\section*{Question: when does the strain gain of n-type silicon leave the piezoresistance regime?}

I have an n-type silicon film on (001), stretched equally along $x$ and $y$. Strain splits the six conduction-band valleys and moves electrons into those with the light in-plane mass. The gain in mobility should be linear at small strain and saturate at large strain. Which combinations of parameters decide this, what are the leading corrections, and where are the crossovers? How does the linear part follow from the piezoresistance coefficients? My exercise supplies two made-up readings at 300 K to compare with: $\pi_{11}=-0.95$ and $\pi_{12}=0.5$ GPa$^{-1}$.

\section*{Answer}

One variable, the valley splitting divided by $k_BT$, controls the whole strain dependence of a nondegenerate film. The piezoresistance coefficients give its slope at zero.

\subsection*{Premises and the scaling law}

Tensile strain and stress are positive, and currents run along cube axes. The valleys are parabolic ellipsoids with masses $m_l$ and $m_t$ that strain leaves unchanged. All electrons share one energy-independent relaxation time $\tau$, also unchanged. The electron density is fixed, and confinement adds no valley splitting. Boltzmann statistics hold until the section on density.

The in-plane strain is $\varepsilon_{xx}=\varepsilon_{yy}=e$. The top face is free, so $\sigma_{zz}=2C_{12}e+C_{11}\varepsilon_{zz}=0$ and $\varepsilon_{zz}=-2(C_{12}/C_{11})e$. A valley along axis $i$ shifts by $\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\varepsilon_{ii}$. The four in-plane valleys ($\Delta_4$) therefore lie above the two along $z$ ($\Delta_2$) by
\begin{equation}
\Delta=\Xi_u\lambda e,\qquad \lambda=1+\frac{2C_{12}}{C_{11}} .
\end{equation}

In the ratio of strained to unstrained mobility, $\tau$ cancels. The remaining quantities are $e$, $\Xi_u$, $k_BT$, $C_{11}$, $C_{12}$, $m_l$ and $m_t$. With three independent dimensions they form four groups: $e$, $\Xi_u/k_BT$, $C_{12}/C_{11}$ and $r=m_t/m_l$. The splitting merges the first three into
\begin{equation}
\delta=\frac{\Delta}{k_BT}=\frac{e}{e_T},\qquad e_T=\frac{k_BT}{\Xi_u\lambda}.
\end{equation}

The $\Delta_2$ share of the electrons is $p=1/(1+2e^{-\delta})$, where $e^{-\delta}$ is the exponential function. The mean in-plane inverse mass is
\begin{equation}
\frac{1}{m_c}=\frac{p}{m_t}+\frac{1-p}{2}\left(\frac1{m_t}+\frac1{m_l}\right).
\end{equation}
At zero strain $p=1/3$ and $1/m_c=(2/m_t+1/m_l)/3$. Dividing the two gives the gain
\begin{equation}
g=1+A\,F(\delta),\qquad A=\frac{1-r}{2+r},\qquad F(\delta)=\frac{1-e^{-\delta}}{1+2e^{-\delta}} .
\end{equation}
The masses set the height of the curve, and $e_T$ sets its strain scale.

\subsection*{Small and large strain}

Expansion about zero gives
\begin{equation}
F=\frac{\delta}{3}\left(1+\frac{\delta}{6}-\frac{\delta^2}{18}+\dots\right).
\end{equation}
The first correction raises the gain above the linear law in tension. In compression it reduces the size of the loss.

At large splitting of either sign,
\begin{equation}
F\simeq 1-3e^{-\delta}\quad(\delta\to+\infty),\qquad
F\simeq-\frac12+\frac34e^{\delta}\quad(\delta\to-\infty).
\end{equation}
The gain therefore tends to $1+A=3m_l/(2m_l+m_t)$ in tension and to $1-A/2$ in compression.

Three points mark the way between these regimes:

\begin{itemize}
\item The linear law meets the plateaus at $\delta=3$ in tension and $\delta=-3/2$ in compression.
\item Since $F=(3p-1)/2$ and $p$ is a logistic function of $\delta$, the slope peaks at $\delta=\ln2$, where $\Delta_2$ and $\Delta_4$ hold equal numbers of electrons. The peak slope is $3/8$, which is $9/8$ of the slope at zero strain.
\item $F-\delta/3$ starts with zero slope, is convex up to $\ln2$ and concave beyond. It has one positive zero, at $\delta=2.15$. The linear law underestimates the tensile gain below this point and overestimates it above.
\end{itemize}

A fraction $f$ of the saturated tensile gain is reached at $\delta=\ln[(1+2f)/(1-f)]$.

\subsection*{Temperature at fixed strain}

Let $\Theta=\Xi_u\lambda e/k_B$ for a tensile strain. Then $\delta=\Theta/T$, and
\begin{equation}
g-1\simeq\frac{A\Theta}{3T}\left(1+\frac{\Theta}{6T}\right)\ (T\gg\Theta),\qquad
g-1\simeq A\left(1-3e^{-\Theta/T}\right)\ (T\ll\Theta).
\end{equation}
The leading forms meet at $T=\Theta/3$. The low-temperature form requires a density small enough for the occupied valleys to stay nondegenerate.

\subsection*{Mass ratio and elastic ratio}

For strongly elongated valleys, $r\to0$, the amplitude is $A\simeq1/2-3r/4$, so the saturated gain tends to $3/2$. For nearly spherical valleys, $r\to1$, it is $A\simeq(1-r)/3$, and the gain vanishes because all valleys then conduct alike. These two straight lines cross at $r=2/5$.

The elastic ratio enters through $\lambda$. For $C_{12}\ll C_{11}$, $e_T\simeq(k_BT/\Xi_u)(1-2C_{12}/C_{11})$, and the imposed in-plane strain does most of the splitting. The vertical contraction contributes equally at $C_{12}/C_{11}=1/2$. As $C_{12}\to C_{11}$, the limit of stability against tetragonal shear, $\lambda\simeq3-2(1-C_{12}/C_{11})$ and $e_T$ tends to $k_BT/(3\Xi_u)$.

\subsection*{The link to piezoresistance}

Define $\pi_{11}$ as the relative resistivity change per uniaxial stress with the current along the stress, and $\pi_{12}$ as that with the current along a perpendicular cube axis. A stress $\sigma$ along $x$ makes $\varepsilon_{xx}-\varepsilon_{yy}=\sigma/(C_{11}-C_{12})$. It raises the $x$ valleys above the other four by $D=\Xi_u\sigma/(C_{11}-C_{12})$.

To first order, the $x$ share of the electrons becomes $\frac13(1-\frac{2D}{3k_BT})$, and the $y$ and $z$ shares each become $\frac13(1+\frac{D}{3k_BT})$. Weighting the inverse masses along the current with these shares gives
\begin{equation}
\pi_{11}=-\frac{2A\,\Xi_u}{3(C_{11}-C_{12})k_BT},\qquad \pi_{12}=-\frac{\pi_{11}}{2}.
\end{equation}

The strained film carries $\sigma_{xx}=\sigma_{yy}=s$ with $s=(C_{11}-C_{12})\lambda e$. For current along $x$ the two stresses act through $\pi_{11}$ and $\pi_{12}$:
\begin{equation}
\frac{\delta\rho}{\rho}=(\pi_{11}+\pi_{12})\,s=-\frac{A\delta}{3}.
\end{equation}
This is the linear gain with its sign reversed. The factor $C_{11}-C_{12}$ has cancelled, so the response to strain stays finite as $C_{12}\to C_{11}$, while the coefficients per stress diverge.

The next order differs between mobility and resistivity. From $\rho/\rho_0=1/g$,
\begin{equation}
\frac{\delta\rho}{\rho}=-\frac{A\delta}{3}\left[1+\frac{r}{2(2+r)}\,\delta+\dots\right].
\end{equation}
For small $r$ this correction vanishes in proportion to $r$, whereas the corresponding coefficient for the mobility stays at $1/6$. A resistance measurement can thus look linear while the mobility already curves.

\subsection*{Numbers for silicon's elastic constants}

The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018, temperature not stated) give $C_{12}/C_{11}=0.386$ and $\lambda=1.77$. The electron parameters are assumed: $m_l=0.92\,m_e$, $m_t=0.19\,m_e$ and $\Xi_u=9$ eV. The results below belong to this model.

At 300 K the strain scale is $e_T=0.162\%$. The linear law meets the tensile plateau at $e=0.486\%$ and the compressive one at $-0.243\%$. Nine tenths of the saturated tensile gain is reached at $0.540\%$. The mass ratio is $r=0.207$, on the elongated side of the crossover at $2/5$. The plateaus are $g=1.36$ in tension and $g=0.820$ in compression.

The full gain $g$ is compared with the linear law $1+A\delta/3$ as the strain varies at 300 K, with the elastic constants, masses and $\Xi_u$ above held fixed. The two agree near zero strain. Further out the linear law runs on through both plateaus, while the full gain levels off towards them, at smaller strain in compression than in tension.

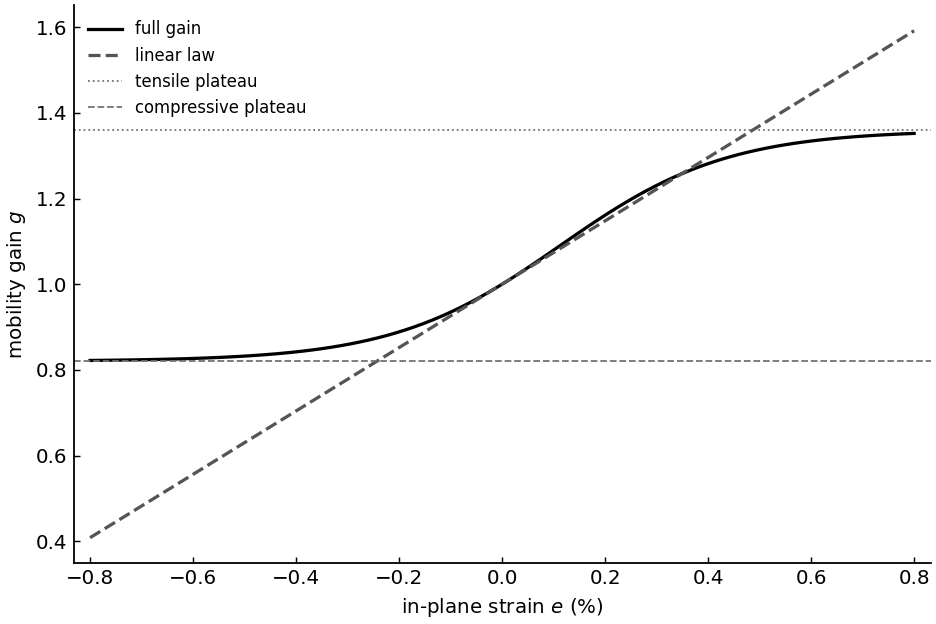

\begin{center}
\begin{tabular}{cccc}
strain $e$ (\%) & $\delta$ & linear law $1+A\delta/3$ & full gain $g$ \\ \hline
$-0.8$ & $-4.94$ & $0.408$ & $0.822$ \\
$-0.1$ & $-0.617$ & $0.926$ & $0.935$ \\
$0.1$ & $0.617$ & $1.07$ & $1.08$ \\
$0.8$ & $4.94$ & $1.59$ & $1.35$
\end{tabular}
\end{center}

At a tensile strain of 0.1\%, the temperature crossover $\Theta/3$ lies at 61.7 K.

The model coefficients are $\pi_{11}=-0.821$ and $\pi_{12}=0.410$ GPa$^{-1}$. Their sum, which governs the film, is $-0.410$ GPa$^{-1}$. Your readings give $-0.450$ GPa$^{-1}$. To see what this comparison tests, split the sum:
\begin{equation}
\pi_{11}+\pi_{12}=\frac{\pi_{11}-\pi_{12}}{3}+\frac{2(\pi_{11}+2\pi_{12})}{3}.
\end{equation}
The last term is the response to the hydrostatic part of the stress. Repopulation contributes nothing to it, because hydrostatic strain shifts all six valleys equally. In your readings it amounts to $0.0333$ GPa$^{-1}$, which no choice of $\Xi_u$ can reproduce. The other term can be matched: with the assumed masses it requires $\Xi_u=10.6$ eV.

\subsection*{Density: leaving Boltzmann statistics}

For constant $\tau$, each valley still conducts in proportion to its electron number divided by its mass. Fermi statistics therefore change only the populations. Let $\eta$ be the unstrained chemical potential above the band edge, in units of $k_BT$, and let $F_j$ be the Fermi--Dirac integral normalised by $1/\Gamma(j+1)$. Each valley holds $N_vF_{1/2}(\eta)$ electrons per volume, with
\begin{equation}
N_v=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad m_d=(m_lm_t^2)^{1/3}.
\end{equation}
Since $F_{1/2}'=F_{-1/2}$, the linear gain and both piezoresistance coefficients are multiplied by
\begin{equation}
S=\frac{F_{-1/2}(\eta)}{F_{1/2}(\eta)}\simeq
\begin{cases}1-\dfrac{n}{2^{3/2}\,6N_v}, & n\ll6N_v,\\ \dfrac{3k_BT}{2E_F}, & E_F\gg k_BT,\end{cases}
\end{equation}
where $n$ is the total density and $E_F$ the unstrained Fermi energy at zero temperature.

The leading forms meet at $E_F=3k_BT/2$, which corresponds to $n=6N_v\sqrt{6/\pi}$. In the model this is 0.0379 nm$^{-3}$ at 300 K. At a density of 0.001 nm$^{-3}$ the first correction lowers the linear gain by 1.3\%.

In the degenerate limit the linear gain is $g-1=A\Delta/(2E_F)$, independent of temperature. Saturation in tension then comes at a finite splitting. All electrons fit into the two $\Delta_2$ valleys once $\Delta\ge3^{2/3}E_F$, because a third of the valleys must hold the same density. The energy that sets the crossover has changed from $k_BT$ to $E_F$, while the plateau $1+A$ stays the same.